Junction-capacitance error in open-circuit decay lifetimes

1. Result and conventions

The lifetime read from an open-circuit voltage decay is τ_app = τ(1 + Cj/Cd). Here τ is the recombination lifetime, Cj the depletion capacitance and Cd the diffusion capacitance. I derive this from a hole balance, follow the error through the decay, and evaluate it for a model diamond diode.

I count V positive when the p side is positive, and the current density J positive when it enters the p terminal. Charges and capacitances are per unit junction area, q is the positive elementary charge, and

U = m kT/q

is the voltage over which the stored charge changes by a factor e. The ideal decay has slope −U/τ, as section 4 shows, so the apparent lifetime is defined by

τ_app = U/(−dV/dt).

2. Premises

(a) The diode has a p layer with net acceptor density N and a much more heavily doped n side, so the depletion region lies in the p layer.

(b) The neutral part of the p layer has thickness L. Its excess electron density δ is uniform, and its back contact passes no electrons. The stored charge is Q = qδL.

(c) Excess electrons recombine at the rate δ/τ per volume, with constant τ. Recombination in the depletion region, hole injection into the n side, charge held in recombination centres and parallel leakage are all left out.

(d) Q and the depletion width follow the instantaneous voltage. The occupation of the acceptors follows it too.

(e) The stored charge obeys Q = Qs[exp(V/U) − 1], with constant Qs and U over the part of the decay considered. Ohmic voltage drops vanish because no terminal current flows.

Premise (e) follows from the carrier product. Let n0 and p0 be the equilibrium electron and free-hole densities, and let the quasi-Fermi levels be separated by qV. For nondegenerate carriers with equal free excess densities δ,

(n0 + δ)(p0 + δ) = n0 p0 exp(qV/kT).

Taking the logarithm and differentiating with respect to δ gives

(q/kT) δ dV/dδ = δ/(n0 + δ) + δ/(p0 + δ).

The left side is the local value of m for a forward-biased diode with δ ≫ n0. The first term on the right is then 1. The second tends to 0 for δ ≪ p0 and to 1 for δ ≫ p0. Low injection therefore has m = 1, and high injection has m = 2. For low injection the product law reduces to n0 + δ = n0 exp(qV/kT), which is the law in (e) with Qs = q n0 L.

3. Hole balance

I count all holes on the p side, both free and bound to acceptors. In neutral material without excess electrons their density is N. Charge neutrality raises it to N + δ when the excess electron density is δ. In the depletion region the hole density is zero.

Let w be the depletion width. A voltage rise dV narrows the depletion region by −dw, and holes of charge −qN dw fill the strip that becomes neutral. This defines

Cj = −qN dw/dV.

The hole charge therefore changes for two reasons: the excess charge Q changes, and the depletion edge moves. Recombination removes hole charge at the rate Q/τ. Holes enter through the p terminal alone, so

J = dQ/dt + Cj dV/dt + Q/τ.   (1)

The moving edge also changes L. At fixed δ this adds qδ dL/dV = qδ(−dw/dV) = (δ/N)Cj to the capacitance. I drop this term under the condition δ ≪ N and keep L constant.

4. The apparent lifetime

In open circuit J = 0. By (d) the stored charge depends on time through V, so dQ/dt = Cd dV/dt with Cd = dQ/dV. Equation (1) becomes

(Cd + Cj) dV/dt = −Q/τ.   (2)

Differentiating the charge law in (e) gives

Cd = (Qs/U) exp(V/U) = (Q + Qs)/U.

For Q ≫ Qs this reduces to

Cd = Q/U = qQ/(m kT).   (3)

Putting Q = U Cd into (2) gives

−dV/dt = (U/τ) · Cd/(Cd + Cj).   (4)

With Cj = 0 the slope is −U/τ, which is the ideal slope used in the definition of τ_app. With Cj present,

τ_app = U/(−dV/dt) = τ(1 + Cj/Cd).   (5)

This holds at each instant, so Cj may depend on voltage. Since Cj and Cd are positive, τ_app exceeds τ.

The sign has a direct meaning. As V falls, the depletion region widens and pushes holes into the neutral layer, where they recombine with stored electrons. The electrons displaced on the n side cross the junction and replenish the store. From (1) with J = 0, the recombination current is

Q/τ = (Cd + Cj)(−dV/dt).

The share of it supplied by the depletion charge is

f = Cj/(Cd + Cj).   (6)

The remaining share, 1 − f, comes from the store. The store therefore decays more slowly than exp(−t/τ), and τ_app = τ/(1 − f).

5. What happens as the charge dies away

Equation (3) assumes Q ≫ Qs, so the limit Q → 0 needs the full charge law. Using Cd = (Q + Qs)/U in (2), I get

τ_app/τ = U(Cd + Cj)/Q = 1 + Qs/Q + U Cj/Q.   (7)

As Q → 0 the voltage tends to zero and Cj tends to its positive zero-bias value. Both correction terms then grow without bound, so τ_app diverges.

To see the rate, I write u = V/U and g = U Cj/Qs. Then Q = Qs(exp(u) − 1), and (7) becomes

τ_app/τ = (exp(u) + g)/(exp(u) − 1).

For u → 0 this approaches (1 + g)/u, with g taken at zero bias. The voltage then obeys dV/dt = −V/[τ(1 + g)]. It decays exponentially with time constant τ(1 + g), while the ratio of the fixed voltage U to the vanishing slope diverges. The divergence belongs to the inferred quantity; τ itself stays constant.

6. Time course at constant Cj

Over a voltage interval in which Cj is taken as constant and Q ≫ Qs, the decay can be solved in closed form. I define

y = Cj/Cd = U Cj/Q.

Since Q = U Cj/y, the charge law gives dV = U dQ/Q = −U dy/y. Equation (4) then reads

dy/dt = y/[τ(1 + y)].

Separating the variables gives (1/y + 1) dy = dt/τ. With y = y0 at t = 0, integration yields

ln(y/y0) + y − y0 = t/τ.

Exponentiating gives y exp(y) = y0 exp(y0 + t/τ). The principal Lambert function W, defined by W(x) exp(W(x)) = x for positive x, solves this:

y(t) = W(y0 exp(y0 + t/τ)),   τ_app(t) = τ[1 + y(t)].   (8)

The apparent lifetime changes at the rate

dτ_app/dt = τ dy/dt = y/(1 + y) = f.

This rate tends to 0 for y ≪ 1 and to 1 for y ≫ 1. In the first limit the trace has the ideal slope. In the second, the apparent lifetime rises by one second for each second of waiting, so it measures the elapsed time more than the recombination.

7. Removing the error with a second capacitor

Equation (5) also shows how to recover τ without knowing Q. I connect a known capacitor, of capacitance Cx per unit junction area, in parallel with the diode and repeat the decay. The capacitor adds Cx dV/dt to the current balance, so Cj is replaced by Cj + Cx. At the same voltage Cd and Cj are unchanged, and the two readings are

τ1 = τ(1 + Cj/Cd),
τ2 = τ(1 + (Cj + Cx)/Cd).

Their difference is τ2 − τ1 = τ Cx/Cd. Multiplying it by Cj/Cx gives the error in the first reading, τ Cj/Cd. Hence

τ = τ1 − (Cj/Cx)(τ2 − τ1).   (9)

This needs Cj at the voltage where the slopes are read. It does not need the stored charge.

8. Depletion capacitance for small minority charge

For a numerical estimate I take low injection, m = 1, so U = kT/q. I also take full depletion with space-charge density −qN and permittivity ε. With x measured from the depletion edge towards the junction, the field magnitude is qNx/ε. The barrier φ across the depletion region is its integral from 0 to w:

φ = qNw²/(2ε),   w = √(2εφ/(qN)).

If Vd is the diffusion voltage, then φ = Vd − V and dV = −dφ. Thus

Cj = qN dw/dφ = ε/w.   (10)

The barrier and the minority density are linked. With quasi-equilibrium of electrons across the depletion region, and free-electron density nN on the n side,

n0 + δ = nN exp(−qφ/kT).

For δ ≫ n0 this gives φ = U s, where s = ln(nN/δ). I introduce the screening length λ = √(εU/(qN)), so that w = λ√(2s). Now Cj = ε/w and Cd = qδL/U, and therefore

Cj/Cd = εU/(qδL w) = (N/δ)(λ/L)/√(2s).   (11)

With the constant κ = Nλ/(nN L), the same ratio is κ exp(s)/√(2s). Its logarithmic derivative with respect to s is 1 − 1/(2s), which is positive for s > 1/2. In that range the relative error grows steadily as the minority density falls, although Cj itself decreases.

The time to pass from s1 to s2 follows from dV = −U ds and (5), which give dt = τ(1 + Cj/Cd) ds. Substituting s = z² in the capacitive term gives

t = τ[s2 − s1 + √2 κ ∫ exp(z²) dz],   (12)

where z runs from √s1 to √s2. This includes the change of Cj during the decay.

9. Numerical illustration: a diamond junction diode

The temperature is 500 K, so U = 43.1 mV. For the permittivity I use the compiled static dielectric constant of diamond, 5.7 (300 K, Ioffe Institute), and assume that it also applies at the diode temperature.

The other parameters are assumed for a model diode:
- net acceptor density N = 10¹⁶ cm⁻³
- free-hole density in the p layer p0 = 10¹⁵ cm⁻³
- free-electron density on the n side nN = 10¹⁶ cm⁻³
- neutral p-layer thickness L = 5000 nm
- electron diffusion coefficient D = 20 cm²/s
- diffusion voltage Vd = 4.6 V
- true lifetime τ = 10⁻⁶ s

The partial ionisation of the acceptors is contained in p0 < N. The n-side dopant density is assumed to be much larger than N, as (a) requires, with nN its free-electron part.

First I check the uniform density. During the decay dδ/dt lies between −δ/τ and 0, so the net electron supply needed per volume is at most δ/τ. For transport by diffusion, the flux at distance x from the back contact is then at most xδ/τ. Integrating this flux divided by D across the layer bounds the density difference by δL²/(2Dτ), to first order about the flat profile. The relative difference is at most 0.0063.

I now take δ = 10¹² cm⁻³. The steps are:

- Stored charge: Q = qδL = 8.01 × 10⁻¹¹ C/cm².
- Diffusion capacitance: Cd = Q/U = 1.86 × 10⁻⁹ F/cm².
- Barrier: φ = U ln(nN/δ) = 0.397 V, at terminal voltage V = Vd − φ = 4.20 V.
- Depletion width: w = 158 nm.
- Depletion capacitance: Cj = ε/w = 3.19 × 10⁻⁸ F/cm².
- Ratio: Cj/Cd = 17.2.

Equation (5) gives τ_app = 1.82 × 10⁻⁵ s for a true lifetime of 10⁻⁶ s. The voltage falls at 2370 V/s instead of the ideal 4.31 × 10⁴ V/s. By (6), the depletion charge supplies 94.5 percent of the recombination current.

The same formulas at three minority densities give:

δ = 10¹³ cm⁻³: Cj/Cd = 1.98, τ_app/τ = 2.98
δ = 10¹² cm⁻³: Cj/Cd = 17.2, τ_app/τ = 18.2
δ = 10¹¹ cm⁻³: Cj/Cd = 154, τ_app/τ = 155

The two capacitances are equal, and τ_app = 2τ, at δ = 2.10 × 10¹³ cm⁻³. All three densities lie below this crossover.

The excess electron density δ is varied in the plot of τ_app/τ, with T = 500 K, N = 10¹⁶ cm⁻³, nN = 10¹⁶ cm⁻³ and L = 5000 nm held fixed. Above the crossover the ratio approaches the ideal value 1, and below it the ratio climbs steadily as δ falls.

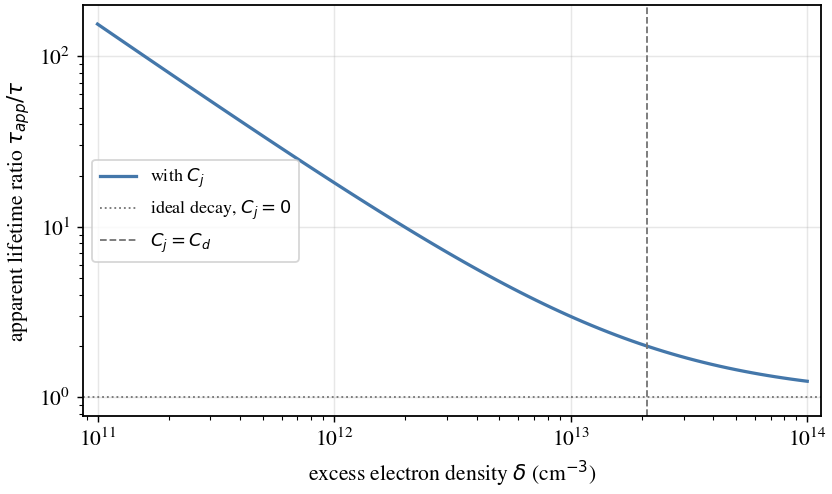

Between the first two densities the decay takes 1.84 × 10⁻⁵ s by (12), compared with 2.30 × 10⁻⁶ s for Cj = 0. A straight line through the two end points of this voltage trace would give an apparent lifetime of 8.01 × 10⁻⁶ s. In this model diode, the long tail at small minority charge records the discharge of the depletion capacitance, while the recombination lifetime remains 10⁻⁶ s.